\section*{Apparent width of a sphere imaged by a spherical tip}

\subsection*{Problem}

A polystyrene calibration sphere of diameter $d = 50$~nm, and hence of radius $r = d/2 = 25$~nm, rests on a flat substrate. It is imaged in an atomic force microscope whose tip has an end radius $R = 60$~nm. Treat the measurement with the following model; all results on this page are results of that model.

\begin{enumerate}
\item The sphere, the substrate and the tip are rigid, and the sphere stays in place during the scan.
\item The tip is a body of revolution whose axis is perpendicular to the substrate. Its spherical end joins a cone tangentially, and the cone extends to more than one sphere diameter above the apex. The half-angle of the cone, measured from the axis, is an assumed parameter, $\theta = 15^\circ$.
\item At each lateral position the instrument records the height of the tip apex at which the tip, lowered from above, first touches the sphere or the substrate. The bare substrate is recorded as height zero.
\end{enumerate}

The tasks are these.

\begin{itemize}
\item[(a)] Derive the recorded profile for contact on the spherical end of the tip, and find the apparent height of the sphere.
\item[(b)] Find the apparent full width at the base, the full width at half height, and the ratio of the volume under the image to the volume of the sphere.
\item[(c)] Find the condition under which the cone does not take over the contact from the spherical end, and check it for the data above.
\item[(d)] Find the base width when the same sphere is imaged with a second tip of end radius $R_2 = 10$~nm and the same half-angle.
\item[(e)] A third tip has the same half-angle and an unknown end radius. Take as made-up readings through the centre of the image a height $h_m = 50$~nm and a base width $W_m = 180$~nm, with independent standard uncertainties $u_h = 1$~nm and $u_W = 4$~nm. Find the end radius and its uncertainty.
\item[(f)] With the first tip, a scan line misses the centre of the sphere by $b = 20$~nm. Find the height and base width on that line, and the tip radius that the method of part (e) would infer from them.
\end{itemize}

\subsection*{Solution}

\subsubsection*{Coordinates and the contact condition}

Put the origin at the point where the sphere touches the substrate. Let $x \ge 0$ be the horizontal distance from the origin to the tip axis, and let $z$ be the height of the tip apex above the substrate. The sphere and the tip are both symmetric about vertical axes, so the recorded height depends on the lateral position through $x$ alone, and we can work in the vertical plane that contains the two axes. With points written as (horizontal coordinate, height), the centre $S$ of the sphere and the centre $C$ of the spherical tip end are
\begin{equation}
S = (0,\; r), \qquad C = (x,\; z + R).
\label{eq:centres}
\end{equation}

Where the two bodies touch they have a common tangent plane. Let $\mathbf{n}$ be its unit normal, directed from the sphere into the tip, and let the contact angle $\varphi$ be the angle between $\mathbf{n}$ and the upward vertical:
\begin{equation}
\mathbf{n} = (\sin\varphi,\; \cos\varphi).
\label{eq:normal}
\end{equation}
The contact point on the sphere is $S + r\,\mathbf{n}$. If the contact is on the spherical end of the tip, the same point is $C - R\,\mathbf{n}$, and $\varphi = 0$ corresponds to the apex. The flank of the cone makes the angle $\theta$ with the vertical, so its normal makes the angle $\pi/2 - \theta$ with the vertical. Because the join is tangential, the spherical end covers the range
\begin{equation}
0 \le \varphi \le \frac{\pi}{2} - \theta .
\label{eq:range}
\end{equation}

Both bodies are convex, so each lies entirely on its own side of the common tangent plane, and they cannot overlap anywhere else. In the range \eqref{eq:range} we have $\cos\varphi > 0$, so raising the tip moves it away from that plane. A position of tangency is therefore the first contact with the sphere for a tip lowered from above. The recorded height is the larger of two numbers: the apex height at this tangency, and zero, the apex height at contact with the substrate.

\subsubsection*{(a) Profile and height}

In parts (a) and (b) we take the contact to be on the spherical end; part (c) verifies this for the given data. Equating the two expressions for the contact point gives
\begin{equation}
C - S = (R + r)\,\mathbf{n},
\end{equation}
or, in components,
\begin{equation}
x = (R + r)\sin\varphi, \qquad z + R - r = (R + r)\cos\varphi .
\label{eq:param}
\end{equation}
Squaring and adding eliminates the contact angle:
\begin{equation}
x^2 + (z + R - r)^2 = (R + r)^2 .
\label{eq:circle}
\end{equation}
Since $\cos\varphi > 0$, the quantity $z + R - r$ is positive, and we take the positive root. The recorded profile is
\begin{equation}
z(x) = r - R + \sqrt{(R + r)^2 - x^2}
\label{eq:profile}
\end{equation}
wherever this expression is positive, and zero farther out.

By Eq.~\eqref{eq:circle} the image is a spherical cap. Its radius of curvature is the sum of the two radii, $R + r = 85$~nm, and its centre lies a distance $R - r = 35$~nm below the substrate surface.

The profile is highest at $x = 0$, where the apex sits on top of the sphere. The apparent height is
\begin{equation}
h = z(0) = r - R + (R + r) = 2r = 50.0\,\mathrm{nm}.
\label{eq:height}
\end{equation}
The tip radius cancels, and the apparent height equals the true diameter.

\subsubsection*{(b) Widths and volume}

The image ends at the distance $x_0$ at which the tip touches the sphere and the substrate at once. Setting $z = 0$ in Eq.~\eqref{eq:profile} gives
\begin{equation}
\sqrt{(R + r)^2 - x_0^2} = R - r .
\label{eq:edge}
\end{equation}
The left side is not negative, so this equation has a solution only if $R \ge r$, which the given radii satisfy. Squaring gives
\begin{equation}
x_0^2 = (R + r)^2 - (R - r)^2 = 4Rr .
\label{eq:x0}
\end{equation}
This is Pythagoras' theorem for the right triangle whose hypotenuse joins the two centres. The hypotenuse has length $R + r$, the vertical side is the difference $R - r$ between the heights of the centres, and the horizontal side is $x_0 = 2\sqrt{Rr} = 77.5$~nm.

A scan line through the centre crosses the edge of the image on both sides, so the apparent full base width is $W = 2x_0$, that is,
\begin{equation}
W = 4\sqrt{Rr}.
\label{eq:width}
\end{equation}
With the given radii,
\begin{equation}
W = 4\sqrt{(60\,\mathrm{nm})(25\,\mathrm{nm})}
  = 4\sqrt{1500\,\mathrm{nm}^2}
  = 154.9\,\mathrm{nm}.
\end{equation}
The ratio of the apparent width to the true diameter is
\begin{equation}
\frac{W}{d} = 2\sqrt{\frac{R}{r}} = 3.10,
\end{equation}
and the image is wider than the sphere by $W - d = 104.9$~nm.

The full width $w$ at any level $z$ between $0$ and $2r$ follows from solving Eq.~\eqref{eq:circle} for $x$ and factorising the difference of two squares:
\begin{equation}
w(z) = 2\sqrt{(R + r)^2 - (z + R - r)^2} = 2\sqrt{(2r - z)(2R + z)} .
\label{eq:level}
\end{equation}
At $z = 0$ this returns Eq.~\eqref{eq:width}, and at $z = 2r$ it vanishes. Half of the apparent height is the level $z = r$, so the full width at half height is
\begin{equation}
w(r) = 2\sqrt{r\,(2R + r)}
     = 2\sqrt{(25\,\mathrm{nm})(145\,\mathrm{nm})}
     = 120.4\,\mathrm{nm}.
\end{equation}

The volume under the image is the integral of the profile over the disc of radius $x_0$. Using Eq.~\eqref{eq:edge} at the upper limit and then Eq.~\eqref{eq:x0},
\begin{equation}
\begin{aligned}
V_{\mathrm{app}} &= 2\pi \int_0^{x_0} z(x)\, x \,\mathrm{d}x \\
 &= 2\pi \left[ -\frac{(R - r)\,x_0^2}{2} + \frac{(R + r)^3 - (R - r)^3}{3} \right] \\
 &= \frac{4\pi}{3}\, r^2\, (3R + r).
\end{aligned}
\end{equation}
Dividing by the volume $V = 4\pi r^3/3$ of the sphere gives
\begin{equation}
\frac{V_{\mathrm{app}}}{V} = 1 + \frac{3R}{r} = 8.2.
\end{equation}

\subsubsection*{(c) Condition for contact on the spherical end}

By Eq.~\eqref{eq:param} the contact angle grows as the tip moves outward, and it reaches its largest value $\varphi_0$ at the edge of the image. Putting $z = 0$ in the second of those relations gives
\begin{equation}
\cos\varphi_0 = \frac{R - r}{R + r}
 = \frac{35\,\mathrm{nm}}{85\,\mathrm{nm}}
 = 0.412,
\qquad \varphi_0 = 65.7^\circ .
\label{eq:phi0}
\end{equation}
The contact stays on the spherical end over the whole image if $\varphi_0$ lies in the range \eqref{eq:range}. That requires $\varphi_0 \le \pi/2 - \theta$, or
\begin{equation}
\frac{R - r}{R + r} \ge \sin\theta .
\label{eq:cond1}
\end{equation}
Multiplying out gives $R\,(1 - \sin\theta) \ge r\,(1 + \sin\theta)$. Define the pure number
\begin{equation}
t = \frac{1 - \sin\theta}{\cos\theta} = \frac{\cos\theta}{1 + \sin\theta},
\label{eq:t}
\end{equation}
whose two forms agree because $\cos^2\theta = (1 - \sin\theta)(1 + \sin\theta)$. Their product is $t^2 = (1 - \sin\theta)/(1 + \sin\theta)$, so the condition becomes
\begin{equation}
\frac{r}{R} \le t^2 .
\label{eq:cond2}
\end{equation}
For a half-angle between $0$ and $\pi/2$ we have $t < 1$, so this condition includes the requirement $R \ge r$ found in part (b).

With the assumed half-angle, $t = 0.767$ and $t^2 = 0.589$, while $r/R = 0.417$. The condition is met, and the results of parts (a) and (b) hold for this tip. In terms of angles, the contact moves out to $65.7^\circ$ and the spherical end extends to $75.0^\circ$.

Equations \eqref{eq:cond1} and \eqref{eq:cond2} give three limits, each with the other two parameters held at their stated values. The half-angle may be as large as $\pi/2 - \varphi_0$, which is $24.3^\circ$, and the width found in part (b) is the same for every half-angle up to that value. The sphere diameter may be as large as $2Rt^2 = 70.7$~nm. The end radius may be as small as $r/t^2 = 42.5$~nm.

The contact point $S + r\,\mathbf{n}$ lies at the height $z_c = r\,(1 + \cos\varphi)$ above the substrate. The table lists the recorded height from Eq.~\eqref{eq:profile}, the contact angle from Eq.~\eqref{eq:param} and the contact height at several tip positions, from the top of the image to its edge.

\begin{center}
\begin{tabular}{rrrr}
\hline
$x$ (nm) & $z$ (nm) & $\varphi$ (degrees) & $z_c$ (nm) \\
\hline
0 & 50.0 & 0 & 50.0 \\
20 & 47.6 & 13.6 & 49.3 \\
40 & 40.0 & 28.1 & 47.1 \\
60 & 25.2 & 44.9 & 42.7 \\
70 & 13.2 & 55.4 & 39.2 \\
77.5 & 0 & 65.7 & 35.3 \\
\hline
\end{tabular}
\end{center}

The lowest contact occurs at the edge, where Eq.~\eqref{eq:phi0} gives
\begin{equation}
z_{c,0} = r\,(1 + \cos\varphi_0) = \frac{2Rr}{R + r} = 35.3\,\mathrm{nm}.
\end{equation}
This is above the equator of the sphere, which lies at the height $r$. The tip therefore does not touch the sphere at its widest part: while the recorded height falls through the full 50.0~nm, the contact point descends by 14.7~nm.

\subsubsection*{(d) A sharper tip: contact on the cone}

For the second tip $r/R_2 = 2.5$, which exceeds $t^2$, so Eq.~\eqref{eq:width} does not apply. We derive the width for a general end radius $R$ that violates the condition \eqref{eq:cond2}, and then insert $R_2$.

Near the top of the image the contact is still on the spherical end, so the apparent height is still $2r$. The contact reaches the join with the cone at $\varphi = \pi/2 - \theta$, where Eq.~\eqref{eq:param} gives the tip position
\begin{equation}
x_j = (R + r)\cos\theta, \qquad z_j = r - R + (R + r)\sin\theta .
\end{equation}
The height $z_j$ is positive when the condition \eqref{eq:cond1} fails, so the apex has not yet reached the substrate. For the second tip, $x_j = 33.8$~nm and $z_j = 24.1$~nm.

Beyond $x_j$ the sphere touches the flank, and the normal keeps the fixed direction $\mathbf{n} = (\cos\theta,\; \sin\theta)$. The line of the flank is tangent to the spherical end, so it passes at the distance $R$ from $C$. It is also tangent to the sphere, so it passes at the distance $r$ from $S$, on the other side. The projection of $C - S$ on the normal is therefore $R + r$:
\begin{equation}
x\cos\theta + (z + R - r)\sin\theta = R + r .
\label{eq:flank}
\end{equation}
The distance of the contact point from the join, counted upward along the flank, is the projection of $S - C$ on the direction $(-\sin\theta,\; \cos\theta)$. By Eq.~\eqref{eq:flank} it equals $(x - x_j)/\sin\theta$, which is positive for $x > x_j$, so the contact does lie on the cone.

Equation \eqref{eq:flank} describes a straight profile of slope $-\cot\theta$. Setting $z = 0$, solving for $x$ and doubling gives the base width for contact on the flank:
\begin{equation}
W_f = 2\,\frac{R\,(1 - \sin\theta) + r\,(1 + \sin\theta)}{\cos\theta}
    = 2\left( R\,t + \frac{r}{t} \right).
\label{eq:wf}
\end{equation}
For the second tip,
\begin{equation}
W_f = 2\left( 7.67\,\mathrm{nm} + 32.58\,\mathrm{nm} \right)
    = 80.5\,\mathrm{nm}.
\end{equation}

The two expressions for the width differ by a square:
\begin{equation}
W_f - 4\sqrt{Rr} = 2\left( \sqrt{R\,t} - \sqrt{r/t} \right)^2 .
\label{eq:square}
\end{equation}
The difference vanishes at $r/R = t^2$, so the two branches join continuously at the limit of the condition \eqref{eq:cond2}. For larger $r/R$ the difference is positive, and Eq.~\eqref{eq:width} underestimates the width. For the second tip it would give 63.2~nm, too small by 17.3~nm.

How close to the true diameter can a sharper tip bring the base width? The plot shows the width against the end radius for $d = 50$~nm and $\theta = 15^\circ$: it follows $4\sqrt{Rr}$ down to $R = r/t^2 = 42.5$~nm, and below that, where the cone takes over at the edge of the image, it follows the straight line of Eq.~\eqref{eq:wf}. As $R \to 0$ the formula for the spherical end alone falls to zero, but the width recorded with the cone only falls to $2r/t = 65.2$~nm, which still exceeds the true diameter.

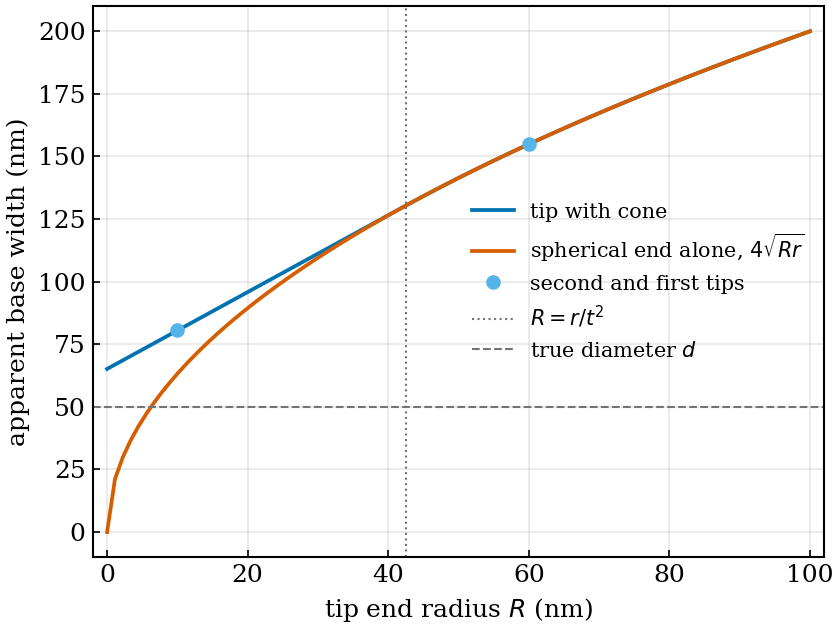

\subsubsection*{(e) End radius from an image}

We first decide which branch the readings belong to. At fixed $r$ and $\theta$, Eqs.~\eqref{eq:width} and \eqref{eq:wf} both increase with $R$, and they meet at $R = r/t^2$, where the width is $4r/t$. A base width therefore determines a single end radius. Since $h = 2r$ on both branches, the contact stays on the spherical end if
\begin{equation}
W \ge \frac{2h}{t} .
\label{eq:branch}
\end{equation}
For the third tip $2h_m/t = 130.3$~nm, and the reading $W_m = 180$~nm is larger, so Eq.~\eqref{eq:width} applies. Squaring it and substituting $r = h/2$ gives
\begin{equation}
R = \frac{W^2}{16\,r} = \frac{W^2}{8h} .
\label{eq:invert}
\end{equation}
The end radius of the third tip is
\begin{equation}
R_3 = \frac{(180\,\mathrm{nm})^2}{8\,(50\,\mathrm{nm})} = 81.0\,\mathrm{nm}.
\end{equation}

The partial derivatives of Eq.~\eqref{eq:invert} are $\partial R/\partial W = 2R/W$ and $\partial R/\partial h = -R/h$. To first order in the uncertainties of two independent readings, the contributions add in quadrature:
\begin{equation}
\frac{u_R}{R_3} = \sqrt{\left( \frac{2u_W}{W_m} \right)^2 + \left( \frac{u_h}{h_m} \right)^2}
 = \sqrt{(0.0444)^2 + (0.0200)^2} = 0.0487.
\end{equation}
The standard uncertainty of the end radius is $u_R = 3.9$~nm. The relative uncertainty of the width enters with a factor of 2, and with these readings it gives the larger of the two contributions.

\subsubsection*{(f) A scan line that misses the centre}

Let $s$ be the coordinate along the scan line, measured from its point of closest approach to the centre. The distance from the origin to the tip axis then obeys $x^2 = s^2 + b^2$. The line crosses the image because $b < x_0$, and Eq.~\eqref{eq:profile} becomes
\begin{equation}
z(s) = r - R + \sqrt{\rho^2 - s^2}, \qquad \rho = \sqrt{(R + r)^2 - b^2} .
\end{equation}
This is a circular arc of radius $\rho = 82.6$~nm. Its height follows from setting $s = 0$, and its base width from setting $z = 0$:
\begin{equation}
\begin{aligned}
h_b &= \rho - (R - r) = 47.6\,\mathrm{nm}, \\
W_b &= 2\sqrt{\rho^2 - (R - r)^2} = 2\sqrt{4Rr - b^2} = 149.7\,\mathrm{nm}.
\end{aligned}
\end{equation}
Both are smaller than the values on the central line. When they are inserted in Eq.~\eqref{eq:invert}, the factor $\rho - (R - r)$ cancels, and the inferred radius is
\begin{equation}
R_b = \frac{W_b^2}{8h_b} = \frac{\rho + R - r}{2} = R - \frac{2r - h_b}{2} = 58.8\,\mathrm{nm}.
\end{equation}
The inferred radius thus falls short of the true one by half of the height deficit. Here the height is low by 2.4~nm and the radius by 1.2~nm.

\subsection*{Result}

For a rigid sphere on a rigid flat, imaged along a line through its centre by a rigid upright tip with $(R - r)/(R + r) \ge \sin\theta$, the apparent height and full base width are
\begin{equation}
h = 2r, \qquad W = 4\sqrt{Rr}.
\end{equation}
The sphere of diameter 50~nm, imaged with the tip of end radius 60~nm, appears 50.0~nm high and 154.9~nm wide at its base.